\section*{Three trapped atoms at unitarity: the response of the breathing mode}

Three $^{40}$K atoms of mass $m=39.96$ amu move in an isotropic harmonic trap of frequency $\omega/2\pi=1.5$ kHz. Atoms 1 and 3 are identical fermions in one spin state, and atom 2 is in another. We model the interaction by a contact condition: when two atoms of unlike spin approach to a distance $r\to0$, with their midpoint and the third atom fixed, the wave function behaves as $A(1/r-1/a_s)+O(r)$. Here $a_s$ is the scattering length, $A$ does not depend on $r$, and unitarity means $1/a_s=0$. All numbers below belong to this model. The centre of mass separates, and energies and sizes refer to the internal motion.

\paragraph{Question.} Start at unitarity, in the lowest state of the channel defined below. How do the energy, the size and the breathing frequency respond if
\begin{enumerate}
\item the interaction is switched off;
\item the trap frequency is multiplied by $\lambda=2$, slowly or suddenly;
\item a quartic term is added to the confinement;
\item $1/a_s$ is moved away from zero?
\end{enumerate}
At each stop marked \emph{Predict}, write down your answer before reading on.

\subsection*{From three atoms to one coordinate}

Take the Jacobi vectors $\mathbf r=\mathbf r_1-\mathbf r_2$ and $\boldsymbol\rho=(2\mathbf r_3-\mathbf r_1-\mathbf r_2)/\sqrt3$, and put $r=\sqrt2R\sin\alpha$, $\rho=\sqrt2R\cos\alpha$. The square of the hyperradius $R$ is the sum of the squared distances of the atoms from their centre of mass. The internal motion is that of one particle of mass $m$ in six dimensions, with potential $m\omega^2R^2/2$ and Laplacian $\partial_R^2+(5/R)\partial_R-\Lambda^2/R^2$. The hyperangular exponent $\nu>0$ is defined by $\Lambda^2\Phi=(\nu^2-4)\Phi$.

We choose orbital angular momentum 1 and write, with $P_{13}$ exchanging the identical atoms,
\begin{equation}
\Phi=(1-P_{13})\,\frac{\varphi(\alpha)}{\sin2\alpha}\,Y_{10}(\hat{\boldsymbol\rho}).
\end{equation}
The eigenvalue equation becomes $-\varphi''+2\varphi/\cos^2\alpha=\nu^2\varphi$, and the solution that vanishes at $\alpha=\pi/2$ is
\begin{equation}
\varphi=\nu\cos[\nu(\pi/2-\alpha)]-\tan\alpha\,\sin[\nu(\pi/2-\alpha)].
\end{equation}
At $r=0$ the exchanged term has hyperangle $\pi/3$ and a reversed $\hat{\boldsymbol\rho}$. For small $\alpha$, therefore, $\Phi$ is proportional to $\varphi(0)/\alpha+\varphi'(0)+(4/\sqrt3)\varphi(\pi/3)$. With $\alpha\to r/(\sqrt2R)$, the contact condition at fixed $R$ reads
\begin{equation}\label{eq:contact}
G(\nu)=-\sqrt2\,\frac{R}{a_s}\,\nu\cos\frac{\pi\nu}{2},
\end{equation}
where
\begin{equation}
G(\nu)=(\nu^2-1)\sin\frac{\pi\nu}{2}+\frac{4\nu}{\sqrt3}\cos\frac{\pi\nu}{6}-4\sin\frac{\pi\nu}{6}.
\end{equation}

At unitarity $R$ drops out of \eqref{eq:contact}, so one function $\Phi$ serves at every hyperradius. Our channel is the root of $G$ between $3/2$ and $2$, namely $\nu=1.7727$. For a wave function $R^{-5/2}u(R)\Phi$, with $u$ square integrable on $R>0$ and $p=-i\hbar\,d/dR$, the Hamiltonian acting on $u$ is
\begin{equation}\label{eq:H}
H=H_0+\omega^2K,\qquad H_0=\frac{p^2}{2m}+\frac{c}{R^2},\qquad K=\frac{mR^2}{2},
\end{equation}
with $c=\hbar^2(\nu^2-1/4)/2m$.

\subsection*{The algebra and its ladder}

\paragraph{Predict.} The operator $D=(Rp+pR)/2$ generates changes of scale. Can $c$ appear explicitly in the commutators of $H_0$, $K$ and $D$?

\paragraph{Answer.} It cannot. Both terms of $H_0$ scale as an inverse length squared, and $c/R^2$ commutes with $K$. From $[R,p]=i\hbar$,
\begin{equation}\label{eq:comm}
[D,H_0]=2i\hbar H_0,\qquad [D,K]=-2i\hbar K,\qquad [K,H_0]=i\hbar D.
\end{equation}
The combinations
\begin{equation}
T_0=\frac{H}{2\hbar\omega},\qquad T_\pm=\frac{\omega^2K-H_0\mp i\omega D}{2\hbar\omega}
\end{equation}
then obey the so(2,1) relations $[T_0,T_\pm]=\pm T_\pm$ and $[T_+,T_-]=-2T_0$. Thus $T_\pm$ changes the energy by $\pm2\hbar\omega$. The strength $c$ enters through the Casimir operator, which reduces to a number when $R$ and $p$ are reordered:
\begin{equation}
T_0(T_0-1)-T_+T_-=\frac{H_0K+KH_0}{2\hbar^2}-\frac{D^2}{4\hbar^2}=\frac{\nu^2-1}{4}.
\end{equation}

\paragraph{Predict.} For $\nu>1$ the Hamiltonian is positive. Where does repeated lowering stop?

\paragraph{Answer.} It stops at a state with $T_-u_0=0$, whose $T_0$ eigenvalue $k$ satisfies $k(k-1)=(\nu^2-1)/4$. The positive root is $k=(1+\nu)/2$. With $\ell=\sqrt{\hbar/m\omega}$ and $x=R/\ell$, the condition $T_-u_0=0$ becomes $x\,du_0/dx=(\nu+1/2-x^2)u_0$. This equation has one solution up to a factor, so the channel holds a single ladder, which begins with
\begin{equation}\label{eq:states}
u_0\propto x^{\nu+1/2}e^{-x^2/2},\qquad u_1\propto T_+u_0=(x^2-1-\nu)\,u_0.
\end{equation}
The energies are $2\hbar\omega(k+n)$ with $n=0,1,2,\dots$ Since $x^2=2T_0+T_++T_-$ and $T_\pm$ have no diagonal elements, the sizes follow as well:
\begin{equation}\label{eq:levels}
E_n=\hbar\omega(2n+1+\nu),\qquad \langle R^2\rangle_n=\ell^2(2n+1+\nu).
\end{equation}
The Heisenberg equations from \eqref{eq:comm} are $\dot K=D$ and $\dot D=2H-4\omega^2K$, so in any state of finite energy and size
\begin{equation}\label{eq:motion}
\frac{d^2\langle K\rangle}{dt^2}+4\omega^2\langle K\rangle=2\langle H\rangle.
\end{equation}
The squared size oscillates at $2\omega$ whatever the amplitude. We define the breathing frequency as $\Omega=(E_1-E_0)/\hbar$, here equal to $2\omega$, and the size as $R_0=\langle R^2\rangle_0^{1/2}$. The starting values are $\ell=411$ nm, $E_0/h=4.16$ kHz, $R_0=684$ nm and $\Omega/2\pi=3$ kHz.

\subsection*{Change 1: the interaction is switched off}

\paragraph{Predict.} Which of $E_0$, $R_0$ and $\Omega$ change, and in which direction?

\paragraph{Reasoning.} Without the contact singularity, $\Phi$ is a hyperspherical harmonic of degree $L$, with $\Lambda^2=L(L+4)$ and hence $\nu=L+2$. Antisymmetry excludes $L=0$. The lowest allowed function with our angular momentum is $(z_1-z_3)/R$, which has $L=1$ and $\nu=3$. This exceeds the unitary exponent, so the barrier $c/R^2$ grows and pushes the state upward and outward. The commutators are unchanged, and so is the level spacing.

\paragraph{Calculation.} By \eqref{eq:levels}, every level rises by $(3-\nu)\hbar\omega=1.23\,\hbar\omega$, which is $h$ times 1.84 kHz. The size grows by the factor $\sqrt{4/(1+\nu)}=1.20$, to 821 nm. The breathing frequency stays at 3 kHz.

\subsection*{Change 2: the trap is stiffened}

\paragraph{Predict.} Back at unitarity, let $\omega\to\lambda\omega$. Does a slow or a sudden change leave more energy, and which brings the atoms closer together?

\paragraph{Reasoning.} The exponent does not depend on $\omega$, so the new ladder has spacing $2\lambda\hbar\omega$. In the adiabatic limit the system stays at $n=0$, with $E_0\propto\omega$ and $R_0\propto\omega^{-1/2}$. A sudden change leaves the old wave function, which is too wide for the new trap. It has more energy than the new lowest level, falls inward and overshoots.

\paragraph{Calculation.} The new breathing frequency is 6 kHz. The slow change gives the energy $\lambda E_0$, or $h$ times 8.32 kHz, and the size $R_0/\sqrt\lambda=484$ nm.

For the sudden change at $t=0$, the relations $\langle T_\pm\rangle=0$ in the old state give $\langle H_0\rangle=\omega^2\langle K\rangle=E_0/2$ and $\langle D\rangle=0$. The energy afterwards is
\begin{equation}
E_{\mathrm{sud}}=\frac{1+\lambda^2}{2}E_0=\lambda E_0+\frac{(\lambda-1)^2}{2}E_0,
\end{equation}
or $h$ times 10.4 kHz. Solving \eqref{eq:motion} with the new frequency and these initial values gives
\begin{equation}
\langle R^2\rangle(t)=R_0^2\left[\cos^2(\lambda\omega t)+\lambda^{-2}\sin^2(\lambda\omega t)\right].
\end{equation}
The root-mean-square hyperradius swings between $R_0$ and $R_0/\lambda=342$ nm. The result of the slow change is the geometric mean of these two extremes.

\paragraph{Predict.} Is the probability $W$ of ending in the new lowest level after the sudden change larger at unitarity or without interaction?

\paragraph{Answer.} In the state $u_0$, both the mean and the variance of $x^2$ equal $1+\nu$. The relative width $(1+\nu)^{-1/2}$ is larger at unitarity, so that state should overlap better with a rescaled copy of itself. The squared overlap of the normalised functions $u_0$ of the two traps is
\begin{equation}
W=\left[\frac{4\lambda}{(1+\lambda)^2}\right]^{1+\nu}.
\end{equation}
It equals 0.721 at unitarity and 0.624 without interaction, as predicted.

\subsection*{A response rule for powers $R^q$ with $q\ge-2$}

For the remaining changes, add $V=gx^q$ with $q\ge-2$ to \eqref{eq:H}. We use nondegenerate perturbation theory within the channel, and all shifts from here on are of first order in $g$.

\paragraph{Predict.} For which two exponents $q$ must $\Omega$ stay fixed?

\paragraph{Answer.} For $q=0$ the term is a constant, and for $q=-2$ it changes $c$. Neither alters the spacing. To find the general shift, use the moments of \eqref{eq:states}:
\begin{equation}\label{eq:moment}
\delta E_0=g\langle x^q\rangle_0=g\,\frac{\Gamma(1+\nu+q/2)}{\Gamma(1+\nu)}.
\end{equation}
In the state $u_1$ the weight carries the extra factor $(x^2-1-\nu)^2/(1+\nu)$. Expanding the square and using $\Gamma(y+1)=y\,\Gamma(y)$ gives
\begin{equation}
\delta E_1=\left[1+\frac{q(q+2)}{4(1+\nu)}\right]\delta E_0.
\end{equation}
The size follows from the Hellmann--Feynman theorem, $\partial E/\partial\omega=m\omega\langle R^2\rangle$. With $V$ held fixed as a function of $R$, we have $\delta E_0\propto\ell^q\propto\omega^{-q/2}$, while $E_0\propto\omega$. Hence $\langle R^2\rangle_0$ changes by the fraction $-(q/2)\,\delta E_0/E_0$. Together these results give
\begin{equation}\label{eq:rule}
\frac{\delta\Omega}{\Omega}=\frac{q(q+2)}{8}\,\frac{\delta E_0}{E_0},\qquad
\frac{\delta R_0}{R_0}=-\frac q4\,\frac{\delta E_0}{E_0}.
\end{equation}
The coefficients do not contain $\nu$. The case $q=-2$ reproduces Change 1 in differential form, with $\Omega$ fixed and $R_0\propto E_0^{1/2}$. The case $q=2$ reproduces the slow version of Change 2, with $\Omega\propto E_0$ and $R_0\propto E_0^{-1/2}$.

\subsection*{Change 3: a quartic term}

Take the model term $V=\epsilon\hbar\omega x^4$, with an assumed strength $\epsilon=0.001$.

\paragraph{Predict.} Does the breathing frequency rise or fall, and by roughly what fraction?

\paragraph{Reasoning.} The term raises both levels, but it raises the wider state $u_1$ more, so $\Omega$ increases. Replacing $\langle x^4\rangle_0$ by $\langle x^2\rangle_0^2$ estimates $\delta E_0/E_0$ as $\epsilon(1+\nu)$. By \eqref{eq:rule} the relative frequency shift is three times this, or 0.832\,\%. The estimate is too low, because it omits the positive variance of $x^2$.

\paragraph{Calculation.} Equation \eqref{eq:moment} gives $\langle x^4\rangle_0=(1+\nu)(2+\nu)$, so
\begin{equation}
\frac{\delta E_0}{E_0}=\epsilon(2+\nu),\qquad
\frac{\delta\Omega}{\Omega}=3\epsilon(2+\nu),\qquad
\frac{\delta R_0}{R_0}=-\epsilon(2+\nu).
\end{equation}
The breathing frequency rises by 1.13\,\%, or 34.0 Hz, and the size shrinks by 0.377\,\%.

\subsection*{Change 4: a finite scattering length}

Remove the quartic term and set $\ell/a_s=0.04$.

\paragraph{Predict.} Which power of $R$ does this change produce? Do $E_0$ and $\Omega$ move in the same direction?

\paragraph{Reasoning.} The contact condition sets the logarithmic derivative of $r$ times the wave function to $-1/a_s$ at $r=0$. Integrating the kinetic energy by parts then leaves a surface term proportional to $-|A|^2/a_s$, so a positive $1/a_s$ lowers the energy. By \eqref{eq:contact}, $\nu$ changes in proportion to $R/a_s$, and $c/R^2$ acquires a term of order $-\hbar^2/(ma_sR)$. The power is $q=-1$. This attraction lowers the compact state $u_0$ more than $u_1$, so the gap widens while the energy falls. Putting $R=R_0$ estimates $\delta E_0/E_0$ as $-(\ell/a_s)(1+\nu)^{-3/2}$, or $-0.866$\,\%. By \eqref{eq:rule}, the relative frequency shift has the opposite sign and is one eighth as large.

\paragraph{Calculation.} Linearising \eqref{eq:contact} about the unitary root gives
\begin{equation}
\delta\nu=-\kappa\,\frac{R}{a_s},\qquad
\kappa=\frac{\sqrt2\,\nu\cos(\pi\nu/2)}{G'(\nu)}=0.671.
\end{equation}
The surface term acts at fixed $R$. Its expectation value in an unperturbed state is therefore the hyperradial average of the shift of $c/R^2$, which is
\begin{equation}
V=\frac{\hbar^2\nu\,\delta\nu}{mR^2}=-\hbar\omega\,\nu\kappa\,\frac{\ell}{a_s}\,\frac1x.
\end{equation}
Equations \eqref{eq:moment} and \eqref{eq:rule} with $q=-1$ now give
\begin{equation}
\delta E_0=-\hbar\omega\,\nu\kappa\,\frac{\Gamma(\nu+1/2)}{\Gamma(\nu+1)}\,\frac{\ell}{a_s}
=-0.833\,\hbar\omega\,\frac{\ell}{a_s},
\end{equation}
\begin{equation}
\frac{\delta\Omega}{\Omega}=-\frac18\,\frac{\delta E_0}{E_0},\qquad
\frac{\delta R_0}{R_0}=\frac14\,\frac{\delta E_0}{E_0}.
\end{equation}
The energy falls by $h$ times 50.0 Hz, the size shrinks by 0.300\,\%, and the breathing frequency rises by 4.51 Hz. For negative $a_s$ of the same magnitude, all three first-order shifts reverse sign.

\subsection*{The four responses}

The table lists the relative changes in percent; its last two rows are first-order results.

\begin{center}
\begin{tabular}{lrrr}
\hline
Change & $E_0$ & $R_0$ & $\Omega$ \\
\hline
Interaction off & $+44.3$ & $+20.1$ & $0$ \\
Slow change, $\lambda=2$ & $+100.0$ & $-29.3$ & $+100.0$ \\
Quartic term, $\epsilon=0.001$ & $+0.377$ & $-0.377$ & $+1.13$ \\
$\ell/a_s=0.04$ & $-1.20$ & $-0.300$ & $+0.150$ \\
\hline
\end{tabular}
\end{center}

The first two changes preserve the form \eqref{eq:H}, so the breathing frequency remains twice the trap frequency. The last two add terms that are not linear combinations of $H_0$, $D$ and $K$. Both lift $\Omega$ above $2\omega$, although one raises the energy and the other lowers it, because $q(q+2)$ is positive at $q=4$ and negative at $q=-1$.

The response rule \eqref{eq:rule} places both changes on one pair of curves, which show $\delta\Omega/\Omega$ and $\delta R_0/R_0$ in units of $\delta E_0/E_0$ against the power $q$ and do not depend on $\nu$. For $-2<q<0$, where the finite scattering length lies, the size moves with the energy and the breathing frequency against it, most strongly at $q=-1$. For $q>0$, where the quartic term lies, the frequency moves with the energy and the size against it.

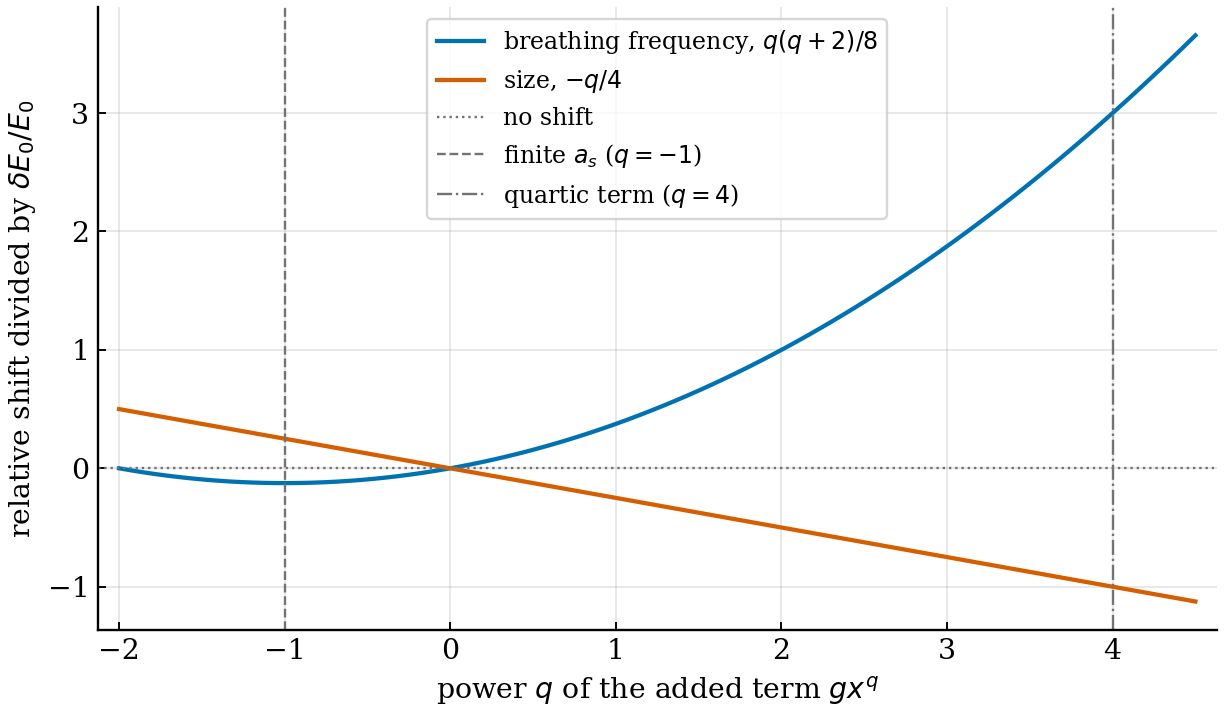

